Decay depth of fine heating patterns in a homogenised wiring stack

Conventions and premises. The heated surface is the plane z = 0, and z points into the stack. Power lines run along y and repeat along x with period (pitch) p. Temperatures are steady and do not vary along y. The stack consists of flat layers in perfect thermal contact, each with one temperature-independent conductivity for the x and z directions. Heat enters at the surface, and no heat is released inside. "Ripple" means the part of the temperature or heat flux that varies along x with zero mean over one pitch. Its amplitude is half the peak-to-trough swing of a cosine. Heat flux is positive when it flows towards larger z.

PROBLEM 1. Two conductivities from one period

A stack repeats with period Λ = d₁ + d₂. Each period has a wiring layer of thickness d₁ and conductivity k₁ in its middle. Dielectric of conductivity k₂ and total thickness d₂ lies half above and half below it. Find the in-plane conductivity k_x and the through-plane conductivity k_z of the equivalent uniform medium, and show which is larger.

Solution. Apply a uniform temperature gradient along x. Temperature is continuous across each interface, so all layers share this gradient and carry flux in proportion to their own conductivity. Averaging the flux over the thickness gives

k_x = (k₁d₁ + k₂d₂)/Λ.

Now send a uniform flux J along z. Energy conservation makes J the same in all layers, and the temperature drop over one period is J(d₁/k₁ + d₂/k₂). Setting this equal to JΛ/k_z gives

k_z = Λ/(d₁/k₁ + d₂/k₂).

Multiplying k_x by 1/k_z and collecting terms gives

k_x/k_z = 1 + d₁d₂(k₁ − k₂)²/(Λ²k₁k₂).

The second term is never negative, so k_x ≥ k_z, with equality when k₁ = k₂. Below, r = √(k_x/k_z) ≥ 1 denotes the anisotropy factor. Multiplying both layer conductivities by a common number leaves r unchanged.

PROBLEM 2. How far a surface ripple reaches

The surface of a very deep uniform medium with conductivities k_x and k_z is held at T = T_m + A cos(2πx/p). The temperature stays bounded as z → ∞. Find the temperature everywhere and the depth over which the ripple falls by a factor e.

Solution. The fluxes are −k_x ∂T/∂x and −k_z ∂T/∂z. With no source inside, their divergence vanishes:

k_x ∂²T/∂x² + k_z ∂²T/∂z² = 0.

Try T = T_m + A cos(2πx/p) g(z), with g(0) = 1. Two derivatives along x produce the factor −(2π/p)², which leaves

g″ = (2πr/p)² g.

The two independent solutions are a growing and a decaying exponential. Boundedness removes the growing one, so

T = T_m + A cos(2πx/p) exp[−(2πz/p)√(k_x/k_z)].

The decay depth is therefore

ℓ = p/(2πr) = (p/2π)√(k_z/k_x).

Better in-plane conduction evens out hot and cool regions near the surface and makes ℓ smaller. Better through-plane conduction carries the pattern deeper. At fixed k_z, a fourfold k_x halves ℓ. At fixed k_x, a fourfold k_z doubles it.

The ripple falls to a fraction ε of its surface value at z = ℓ ln(1/ε). One pitch below the surface the remaining fraction is exp(−2πr). For r = 1 this is 0.00187, and for r > 1 it is smaller.

PROBLEM 3. From power lines to ripples

Each power line has width w < p and releases power P′ per unit length. All of this heat enters the stack, spread evenly over the line width. One line is centred at x = 0. Find the ripple in a very deep medium, and show how quickly the detailed shape of the heating pattern is lost.

Solution. The mean flux is J₀ = P′/p. The flux is P′/w under a line and zero between lines. Its Fourier series is

J(x) = J₀ + Σ Jₙ cos(2πnx/p), n = 1, 2, 3, …

Jₙ = (2/p) ∫ (P′/w) cos(2πnx/p) dx, taken from −w/2 to w/2,

which evaluates to

Jₙ = 2J₀sₙ, sₙ = sin(πnw/p)/(πnw/p).

The nth term has period p/n, so by Problem 2 its decay depth is ℓ/n. If its surface temperature amplitude is θₙ, the flux it drives into the medium has amplitude k_zθₙn/ℓ. Equating this to Jₙ gives

θₙ = Jₙℓ/(nk_z).

Since ℓ/k_z = p/(2π√(k_xk_z)), the first harmonic has the surface amplitude

θ₁ = P′s₁/(π√(k_xk_z)).

The ratio k_z/k_x thus sets how deep the ripple reaches, while the product k_xk_z sets how strong it is at the surface.

To compare harmonics, use |sin na| ≤ n sin a for 0 < a < π. With a = πw/p this gives |sₙ| ≤ s₁, and hence |θₙ| ≤ θ₁/n. Let t = exp(−z/ℓ). At depth z > 0 the amplitudes of all harmonics from n = 2 upwards, added together and divided by that of the first, cannot exceed

Σ tⁿ⁻¹/n = −ln(1 − t)/t − 1, summed from n = 2.

At z = 3ℓ this bound is 0.0258. The first harmonic then describes the ripple to within that fraction of its amplitude, whatever the line width.

PROBLEM 4. A stack of finite thickness

The medium now ends at z = H, where a substrate holds the temperature at the uniform value T_b. Find the temperature under the power lines of Problem 3. Then find a pitch that keeps the first-harmonic flux ripple entering the substrate below a chosen fraction η of the mean flux, with 0 < η < 2.

Solution. The mean flux passes straight through and gives the mean temperature

T_mean(z) = T_b + J₀(H − z)/k_z.

Each harmonic obeys the equation of Problem 2 with p replaced by p/n. Its amplitude must vanish at z = H, so it is proportional to sinh[n(H − z)/ℓ]. Matching the surface flux Jₙ fixes the constant:

θₙ(z) = [Jₙℓ/(nk_z)] sinh[n(H − z)/ℓ]/cosh(nH/ℓ).

At the surface, the deep-stack amplitude is multiplied by tanh(nH/ℓ). At the base, the flux amplitude −k_z dθₙ/dz equals Jₙ/cosh(nH/ℓ).

For the first harmonic, the base flux ripple relative to the mean flux is

ρ = 2s₁/cosh(H/ℓ).

Because s₁ < 1, the condition cosh(H/ℓ) ≥ 2/η is sufficient for ρ < η. Inserting ℓ = p/(2πr) turns it into a limit on the pitch:

p ≤ 2πrH/arcosh(2/η).

The permitted pitch grows in proportion to stack thickness and to the anisotropy factor r.

PROBLEM 5. Does the result survive real layers?

Problems 2 to 4 replaced the layers by a uniform medium. Keep the individual layers and find the decay depth ℓ_B of the first harmonic. Give the closed form for d₁ = d₂, and compare it with ℓ.

Solution. Write q = 2π/p. Within a layer of conductivity k, let the temperature ripple be g(z) cos qx and the vertical flux ripple φ(z) cos qx. Then

g′ = −φ/k, φ′ = −kq²g.

Solving across a thickness d gives

g(d) = g(0) cosh qd − φ(0) sinh(qd)/(kq),
φ(d) = −kq g(0) sinh qd + φ(0) cosh qd.

These relations form a 2 × 2 matrix of determinant 1 acting on the pair (g, φ). Both g and φ are continuous at interfaces. The matrix M for one period is therefore the product of the matrices for half the dielectric, the wiring layer and the other half of the dielectric. Multiplication shows that both diagonal entries of M equal

D = cosh qd₁ cosh qd₂ + ½(k₁/k₂ + k₂/k₁) sinh qd₁ sinh qd₂.

Since det M = 1, the eigenvalues are exp(±α), with cosh α = D. The decaying solution shrinks by exp(−α) per period, so ℓ_B = Λ/α.

For a pitch much longer than the period, q becomes small at fixed thicknesses. Expansion to second order gives

D = 1 + ½q²(k₁d₁ + k₂d₂)(d₁/k₁ + d₂/k₂) = 1 + ½(qΛ)²k_x/k_z.

Comparison with cosh α = 1 + ½α² gives α → qΛr, hence ℓ_B → p/(2πr) = ℓ. The averages of Problem 1 thus give the correct limiting decay depth for any pair of thicknesses.

For d₁ = d₂ = Λ/2, let u = πΛ/p. Then D = 1 + 2r² sinh²u, while cosh α = 1 + 2 sinh²(α/2). Therefore

sinh(Λ/2ℓ_B) = r sinh(πΛ/p).

For r ≥ 1, comparing the power series term by term shows sinh(ru) ≥ r sinh u. Hence ℓ_B ≥ ℓ: with equal layer thicknesses, the layered stack lets the ripple reach at least as deep as the uniform medium does. The leading terms for small u are

ℓ/ℓ_B = 1 − (r² − 1)u²/6.

A finite stack of N whole periods on a base with g = 0 can be treated in the same way. Split M into D times the unit matrix plus its off-diagonal part. The square of the off-diagonal part is (D² − 1) = sinh²α times the unit matrix. Repeated multiplication then gives, at j periods above the base,

φ = φ_base cosh jα, g = −(M₁₂/sinh α) φ_base sinh jα,

where M₁₂ is the upper right entry of M. Setting j = N shows that the base flux is the surface flux divided by cosh(H/ℓ_B). This is the formula of Problem 4 with ℓ replaced by ℓ_B. The surface temperature amplitude is −M₁₂J₁ tanh(Nα)/sinh α.

PROBLEM 6. A wiring stack under regularly spaced power lines

A model wiring stack has 20 periods of the kind in Problem 1. Wiring and dielectric each take up 200 nm per period. The assumed conductivities are 40 W/(m K) for the wiring layer and 1 W/(m K) for the dielectric. Power lines of width 2000 nm and pitch 20000 nm lie on top, each releasing 10 W/m. The substrate holds the base at a uniform temperature. Find the decay depth, the mean and first-harmonic temperature rises at the surface, and the ripple that reaches the substrate. Which pitch keeps the first-harmonic base flux ripple below a fraction 0.05 of the mean?

Solution. The period is Λ = 400 nm and the stack thickness is H = 8000 nm. Problem 1 gives

k_x = 20.5 W/(m K), k_z = 1.95 W/(m K), r = 3.24.

The decay depth in the uniform medium is

ℓ = (p/2π)√(k_z/k_x) = 982 nm.

An isotropic medium under the same lines would have p/2π = 3180 nm. The layered formula of Problem 5 gives ℓ_B = 988 nm, which exceeds ℓ by 0.62 %.

The mean flux is J₀ = 5.00 × 10⁵ W/m², and the mean surface temperature lies J₀H/k_z = 2.05 K above the base. The first-harmonic surface amplitude is 0.495 K in the uniform medium and 0.505 K with the layers kept.

The table follows the first-harmonic temperature amplitude downwards, as a fraction of its surface value. The uniform column is sinh[(H − z)/ℓ]/sinh(H/ℓ), and the layered column uses ℓ_B in place of ℓ.

Periods crossed | Depth (nm) | Uniform medium | Layered stack
2 | 800 | 0.443 | 0.445
5 | 2000 | 0.130 | 0.132
10 | 4000 | 0.0170 | 0.0174

At the substrate, the first-harmonic flux ripple relative to the mean flux is ρ = 0.00114 in the uniform medium and 0.00120 in the layered stack. Both lie below the chosen fraction 0.05.

The pitch rule of Problem 4 gives

p ≤ 2πrH/arcosh(2/η) = 3.718 × 10⁴ nm.

For the layered stack the same requirement is H/ℓ_B ≥ arcosh(2/η). Inserting the equal-thickness formula and solving for the pitch gives

p ≤ πΛ/arsinh{sinh[Λ arcosh(2/η)/(2H)]/r} = 3.711 × 10⁴ nm.

The chosen pitch satisfies both limits. In this model the substrate can therefore be described by the mean flux J₀, with a first-harmonic error of relative amplitude ρ. The individual power lines have to be resolved within a few decay depths ℓ of the surface. These numbers belong to the model stack with its assumed conductivities. For another stack, k₁, k₂ and the layer thicknesses enter through k_x and k_z, and the decay depth follows from (p/2π)√(k_z/k_x) when the pitch is long enough for the limit of Problem 5.

How long must the pitch be for the uniform medium to give the right decay depth? The figure shows ℓ_B/ℓ against pitch for three wiring conductivities k₁, with k₂ = 1 W/(m K) and both layer thicknesses fixed at 200 nm. The ratio approaches one at long pitch, but a larger k₁ demands a longer pitch: for the model stack, ℓ_B still exceeds ℓ by 12 % at a pitch of ten periods Λ.

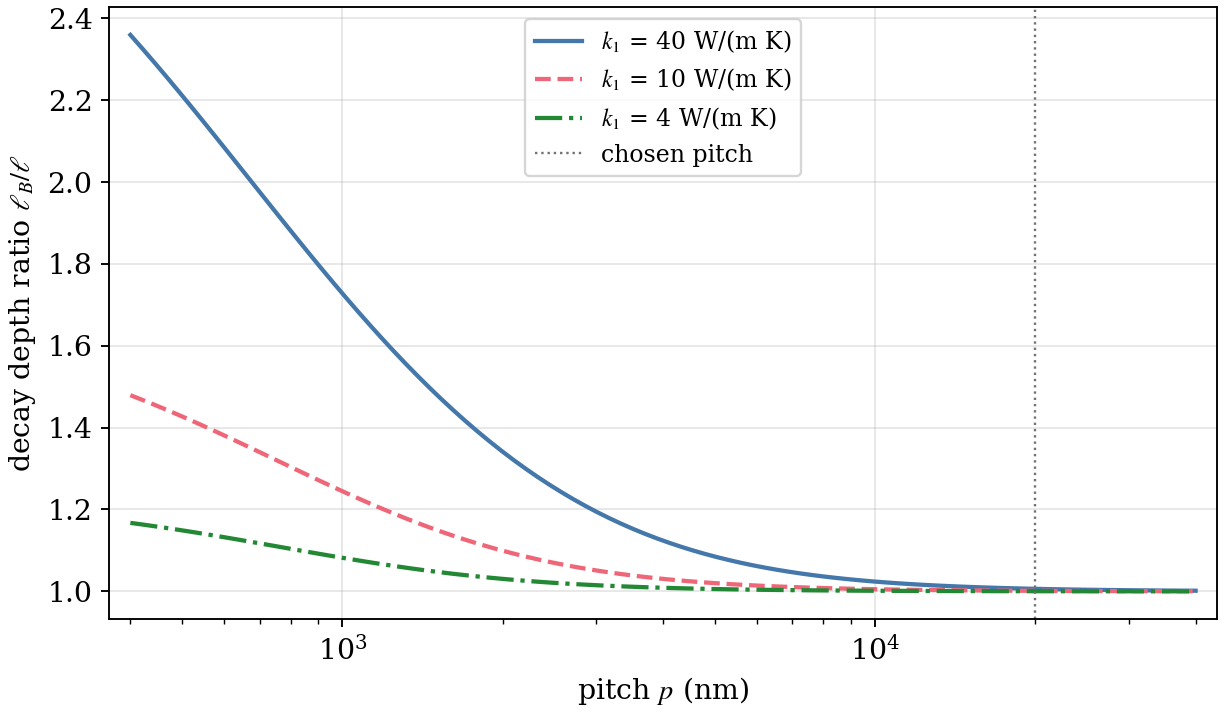

